\section*{Nucleation barrier of a coherent faceted pyramid}

\textbf{Student:} A Si$_{0.6}$Ge$_{0.4}$ pyramid on Si(001) releases strain energy as soon as it exists. Why should there be a barrier to forming it?

\textbf{Lecturer:} Because its facets cost energy in proportion to area, while the release is proportional to volume. For a pyramid of fixed shape and volume $V$ we shall derive
\begin{equation}
E(V)=aV^{2/3}-bV,\qquad V^*=\left(\frac{2a}{3b}\right)^3,\qquad E^*=\frac{4a^3}{27b^2},
\label{eq:result}
\end{equation}
with $a,b>0$. Here $E$ is the energy of the pyramid minus that of the same material in the flat strained film, $V^*$ is the critical volume and $E^*$ the barrier. With $b\propto\varepsilon^2$ and $a$ fixed, $E^*\propto\varepsilon^{-4}$. The misfit $\varepsilon$ is the in-plane strain of the flat film, measured from the stress-free alloy.

\textbf{Student:} State the model before you use it.

\textbf{Lecturer:} The pyramid is coherent, so no dislocations relieve the misfit. It has uniform composition and stands alone on a half-space of silicon. A flat film of the same alloy covers the substrate and supplies the material. We set the film's thickness to zero in the elastic problem and give its surface a fixed energy $\gamma_0$ per area. The facets have a fixed energy $\gamma_f$ per area, and edges cost nothing. Elasticity is linear.

\subsection*{The surface cost}

\textbf{Student:} Where does the power $2/3$ come from?

\textbf{Lecturer:} From geometry. Let the square base have side $L$ and let each facet rise with slope $s=\tan\theta$. The height is $sL/2$, so
\begin{equation}
V=\frac13L^2\,\frac{sL}{2}=\frac{sL^3}{6}.
\label{eq:volume}
\end{equation}
The four facets project onto the base, so their total area is $L^2/\cos\theta=L^2\sqrt{1+s^2}$. They replace an area $L^2$ of film surface. The cost is therefore
\begin{equation}
AL^2,\qquad A=\gamma_f\sqrt{1+s^2}-\gamma_0 .
\label{eq:A}
\end{equation}
Replacing $L$ by $(6/s)^{1/3}V^{1/3}$ turns this into $aV^{2/3}$ with
\begin{equation}
a=\left(\frac6s\right)^{2/3}A .
\label{eq:a}
\end{equation}

\textbf{Student:} The difference in $A$ could be negative.

\textbf{Lecturer:} Then $E$ would fall from the first bit of volume and there would be no barrier in this model. We take $A>0$ as a premise.

\subsection*{First derivation: minimum elastic energy and a derivative}

\textbf{Student:} Now the volume term. The strain field in a pyramid is not uniform, so why is the released energy simply proportional to $V$?

\textbf{Lecturer:} Start with the flat film. With cube axes along the coordinates, its in-plane strains are $\varepsilon$ and its normal strain is $\varepsilon_z$. The energy density is
\begin{equation}
w=\frac{C_{11}}2\left(2\varepsilon^2+\varepsilon_z^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
\end{equation}
The free top surface lets $\varepsilon_z$ minimise $w$, which gives $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$ and
\begin{equation}
w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}

Now give the whole pyramid this film strain and leave the substrate unstrained. Let $\mathbf u(\mathbf r)$ be the further displacement from that state, vanishing deep in the substrate. The equilibrium field minimises the total elastic energy $U$. Write
\begin{equation}
\mathbf u(\mathbf r)=\varepsilon L\,\mathbf v(\mathbf r/L).
\end{equation}
Every strain is then $\varepsilon$ times a function of $\mathbf r/L$. The energy density is quadratic in strain, and the volume element supplies $L^3$. Hence $U=\varepsilon^2L^3\,\hat U[\mathbf v]$, where the functional $\hat U$ contains neither $L$ nor $\varepsilon$. Its minimum is a constant set by the slope and the elastic constants.

\textbf{Student:} That shows that $U$ scales as $\varepsilon^2V$. It doesn't show that the pyramid has less energy than the film.

\textbf{Lecturer:} Test the field $\mathbf v=0$. Its energy is $M\varepsilon^2V$, that of the same volume in the film. But it leaves a traction of magnitude $M|\varepsilon|\sin\theta$ on the facets, which are free surfaces. So it isn't the equilibrium field, and a small displacement lowers $U$. We can therefore write
\begin{equation}
U_{\min}=(1-\kappa)M\varepsilon^2V,\qquad 0<\kappa\le1,
\end{equation}
where the upper bound holds because $U$ cannot be negative. The relaxed fraction $\kappa$ depends on neither $V$ nor $\varepsilon$. Subtracting the film energy $M\varepsilon^2V$ leaves $-bV$ with
\begin{equation}
b=\kappa M\varepsilon^2 .
\label{eq:b}
\end{equation}

\textbf{Student:} So surface cost and strain release should cancel at the critical size?

\textbf{Lecturer:} No. What cancels there is their rates of change with volume:
\begin{equation}
\frac{dE}{dV}=\frac{2a}{3}V^{-1/3}-b=0
\quad\Longrightarrow\quad
V^{*1/3}=\frac{2a}{3b}.
\label{eq:stationary}
\end{equation}
The totals cancel at $V_0=(a/b)^3$, a larger volume than $V^*=(2/3)^3(a/b)^3$.

\textbf{Student:} A vanishing derivative could also mark a minimum.

\textbf{Lecturer:} The first term of the derivative falls steadily as $V$ grows. So $dE/dV$ is positive below $V^*$ and negative above it, and $V^*$ is the maximum. Since $E(0)=0$, the height of that maximum is the barrier:
\begin{equation}
E^*=a\,\frac{4a^2}{9b^2}-b\,\frac{8a^3}{27b^3}
=\frac{12a^3-8a^3}{27b^2}=\frac{4a^3}{27b^2}.
\label{eq:barrier}
\end{equation}
At this point the strain release has paid back two thirds of the surface cost $4a^3/(9b^2)$. The barrier is the remaining third. Putting in $b$ from \eqref{eq:b} gives
\begin{equation}
E^*=\frac{4a^3}{27\kappa^2M^2\varepsilon^4}.
\label{eq:misfit}
\end{equation}

\subsection*{Second derivation: facet forces and an inequality}

\textbf{Student:} I'd like a check that doesn't repeat the same minimisation and the same derivative.

\textbf{Lecturer:} Then let us compute the release as mechanical work, and find the maximum without calculus. Begin again with the pyramid in the uniform film strain. Its stress has in-plane components $\sigma=M\varepsilon$ and no component on horizontal planes. The base therefore exerts no force on the substrate. The sloping facets do need an outside agent to hold them, with traction
\begin{equation}
\mathbf t=M\varepsilon\sin\theta\;\mathbf m,
\end{equation}
where $\mathbf m$ is the horizontal unit vector pointing outwards from the facet.

Let the agent let go slowly. When a fraction $\lambda$ of the traction has been removed, linear response gives the displacement $\lambda\mathbf u_1$, and the agent still exerts $(1-\lambda)\mathbf t$. The energy released by the body is minus the work done by the agent:
\begin{equation}
Q=-\int_0^1(1-\lambda)\,d\lambda\int_{\rm facets}\mathbf t\cdot\mathbf u_1\,dS
=-\frac12\int_{\rm facets}\mathbf t\cdot\mathbf u_1\,dS .
\label{eq:work}
\end{equation}

\textbf{Student:} There's a minus sign in front. How do you know that $Q$ is positive?

\textbf{Lecturer:} The displacement $\mathbf u_1$ is the response of the unstressed body to the load $-\mathbf t$. By Clapeyron's theorem, half the product of that load and its displacement, integrated over the facets, is the strain energy of $\mathbf u_1$ by itself. This is positive for a nonzero load on a stable elastic body, and it equals $Q$.

\textbf{Student:} And the dependence on size?

\textbf{Lecturer:} Enlarge the pyramid at fixed traction. The strains at corresponding points stay the same, so displacements grow as $L$ and facet area as $L^2$. The traction and the displacement are each proportional to $\varepsilon$. Hence
\begin{equation}
Q=BL^3,\qquad B=\rho\,\varepsilon^2,
\end{equation}
with $\rho>0$ independent of $L$ and $\varepsilon$. Together with the surface cost \eqref{eq:A},
\begin{equation}
E(L)=AL^2-BL^3=L^2(A-BL).
\label{eq:EL}
\end{equation}

\textbf{Student:} Now you have to find the top without differentiating.

\textbf{Lecturer:} For $L\ge A/B$ the energy is zero or negative, so the top lies at smaller $L$. There, the three numbers $BL/2$, $BL/2$ and $A-BL$ are positive and their sum is $A$, whatever $L$ is. The geometric mean doesn't exceed the arithmetic mean, so
\begin{equation}
\left(\frac{BL}{2}\right)^2(A-BL)\le\left(\frac A3\right)^3
\quad\Longrightarrow\quad
E(L)\le\frac{4A^3}{27B^2}.
\label{eq:amgm}
\end{equation}
Equality requires the three numbers to be equal: $BL/2=A-BL$, or $L^*=(2/3)(A/B)$. A pyramid that grows continuously from nothing to a size with negative $E$ passes through $L^*$. It must climb the full bound.

\textbf{Student:} That's a formula in $A$ and $B$. The claim was in $a$ and $b$.

\textbf{Lecturer:} Equating $bV$ with $BL^3$ and using \eqref{eq:volume} gives $b=6B/s$. With \eqref{eq:a},
\begin{equation}
\frac{a^3}{b^2}=\frac{(6/s)^2A^3}{(6/s)^2B^2}=\frac{A^3}{B^2},
\qquad
V^*=\frac s6\left(\frac{2A}{3B}\right)^3=\left(\frac{2a}{3b}\right)^3 .
\end{equation}
Both parts of \eqref{eq:result} follow. Since $B\propto\varepsilon^2$, the barrier again varies as $\varepsilon^{-4}$ at fixed $A$.

\subsection*{Numbers for the model pyramid}

\textbf{Student:} How big is such a nucleus?

\textbf{Lecturer:} Take $\{105\}$ facets, for which $s=1/5$. Let the model give film and substrate the elastic constants of silicon, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). Then $M=$ 180 GPa. The other parameters are assumed: misfit magnitude $|\varepsilon|=$ 0.016, relaxed fraction $\kappa=$ 0.3, and surface energies $\gamma_f=$ 0.99 J/m$^2$ and $\gamma_0=$ 1 J/m$^2$. They give
\begin{itemize}
\item $a=$ 579 meV/nm$^2$ and $b=$ 86.4 meV/nm$^3$;
\item a critical volume of 89.1 nm$^3$, with base side 13.9 nm and height 1.39 nm;
\item a barrier of 3.85 eV.
\end{itemize}
These are results of the model, not measured properties of the alloy.

\textbf{Student:} And if I raise $|\varepsilon|$?

\textbf{Lecturer:} At an assumed misfit magnitude of 0.02, with everything else held, the barrier becomes 1.58 eV. The ratio of the two barriers is the inverse fourth power of the ratio of the misfits.

The energy $E$ of the pyramid relative to the flat film is plotted against its volume $V$ for both misfit magnitudes, with $a=$ 579 meV/nm$^2$, $\kappa=$ 0.3 and $M=$ 180 GPa held fixed. At the larger misfit the maximum is lower and lies at a smaller volume, 23.4 nm$^3$ instead of 89.1 nm$^3$.

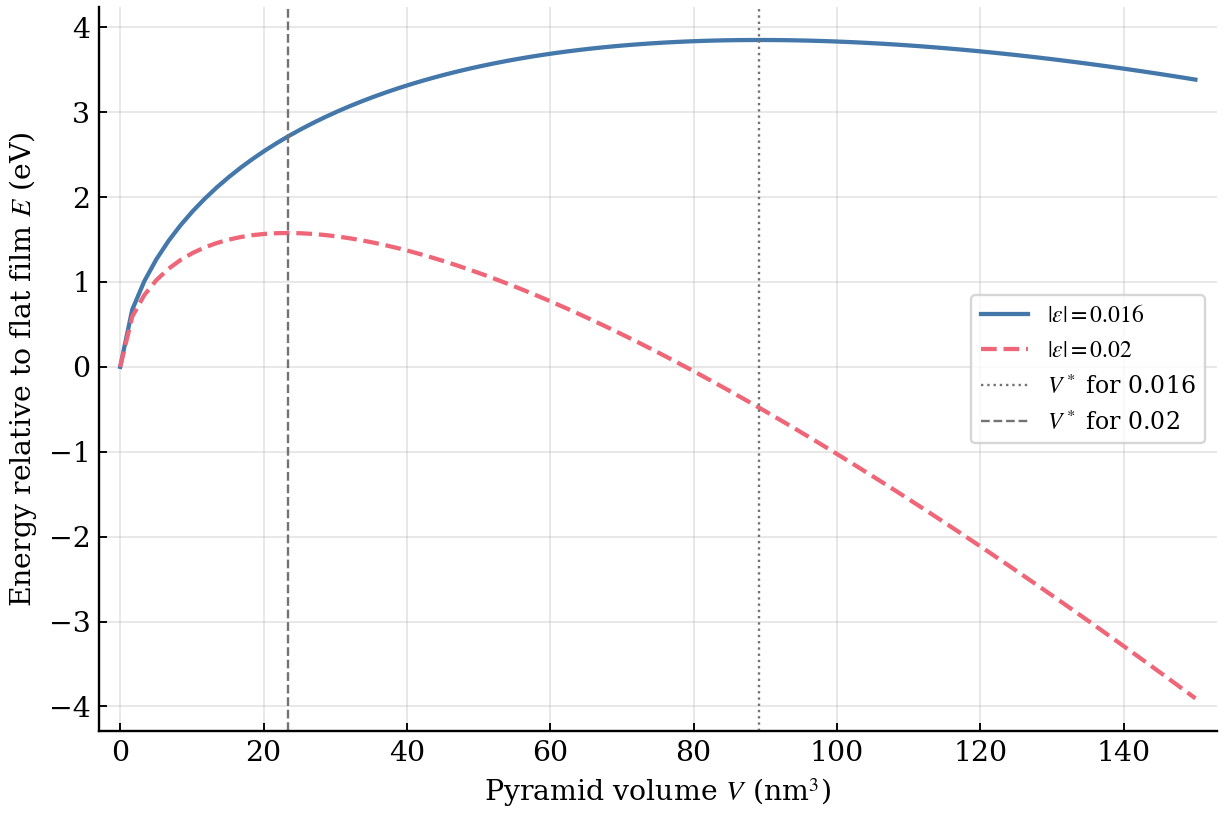

\textbf{Student:} But I would raise $|\varepsilon|$ by adding germanium. That could change the surface energies too.

\textbf{Lecturer:} Then $a$ varies with $\varepsilon$. Taking the logarithm of \eqref{eq:misfit} at fixed $\kappa$ and $M$ gives the local exponent
\begin{equation}
\frac{d\ln E^*}{d\ln|\varepsilon|}=3\,\frac{d\ln a}{d\ln|\varepsilon|}-4 .
\end{equation}
The power $-4$ belongs to a comparison at constant $a$.

\textbf{Student:} What if the material comes from deposited adatoms instead of the film?

\textbf{Lecturer:} Suppose the adatoms have a free energy higher than the film's by $g>0$ per volume of solid. Incorporating them releases $gV$ more, so $b=\kappa M\varepsilon^2+g$. The forms of $V^*$ and $E^*$ in \eqref{eq:result} survive, but at constant $a$ and $g$
\begin{equation}
\frac{d\ln E^*}{d\ln|\varepsilon|}=-\frac{4\kappa M\varepsilon^2}{\kappa M\varepsilon^2+g},
\end{equation}
which is weaker than the fourth power. The $\varepsilon^{-4}$ law needs $g=0$, material in equilibrium with the flat film.

\subsection*{What each route assumes}

\textbf{Student:} So which premises belong to which derivation?

\textbf{Lecturer:} Both share the model: a coherent, isolated pyramid of fixed shape and composition, linear elasticity, a film without elastic thickness, constant surface energies with $A>0$, no edge energy, and material drawn from the flat film.

The first route adds the principle of minimum elastic energy, which yields $b$ by rescaling the displacement field. It then treats $V$ as continuous and $E(V)$ as differentiable.

The second route adds linear response to facet forces and Clapeyron's theorem, which yield $B$ as work. Its maximum rests on the inequality of the means and needs no derivative.

\textbf{Student:} Does the second one need a continuous size as well?

\textbf{Lecturer:} Not necessarily. Equality needs only that the size $L^*$ be available, which continuous growth through $L^*$ guarantees. The bound \eqref{eq:amgm} holds at each size separately. If the pyramid can take a discrete set of sizes, its highest energy on that set is therefore at most $4a^3/(27b^2)$.